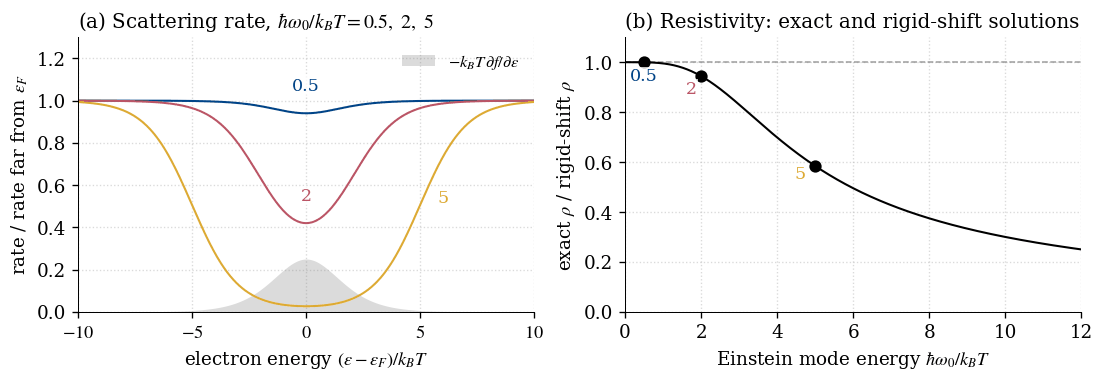

Boltzmann-equation run finished: electrons scattered isotropically by a single vibration of energy $\hbar\omega_0$, with constant velocity and density of states. In (b) the curve drops away from the dashed line. Why does a gap open?

Look at the yellow valley in (a). Near $\varepsilon_F$, an electron can rarely emit $\hbar\omega_0$, because the states below are full, and there are few vibrations to absorb. Further out, scattering is much faster.

A rigidly shifted Fermi sphere makes all these electrons drift together, so its resistivity follows the mean rate $\langle r\rangle$. In the exact solution each energy drifts in proportion to its own lifetime, so the conductivity follows $\langle 1/r\rangle$. Then

$$\frac{\rho_\text{exact}}{\rho_\text{shift}}=\frac{1}{\langle r\rangle\langle 1/r\rangle}.$$

Quick test on yellow, in steps of 2 along the energy axis, weighted by the grey hump:

| energy | weight | $r$ |
|---|---|---|
| 0 | 0.50 | 0.03 |
| ±2 | 0.42 | 0.06 |
| ±4 | 0.07 | 0.28 |
| ±6 | 0.01 | 0.74 |

$\langle r\rangle\approx0.067$ and $\langle 1/r\rangle\approx24$, so the ratio is about 0.6. Compare the dot labelled 5: good enough for four rows.

So the gap comes from the *spread* of rates under the hump. Blue barely varies there, and its dot shows the result.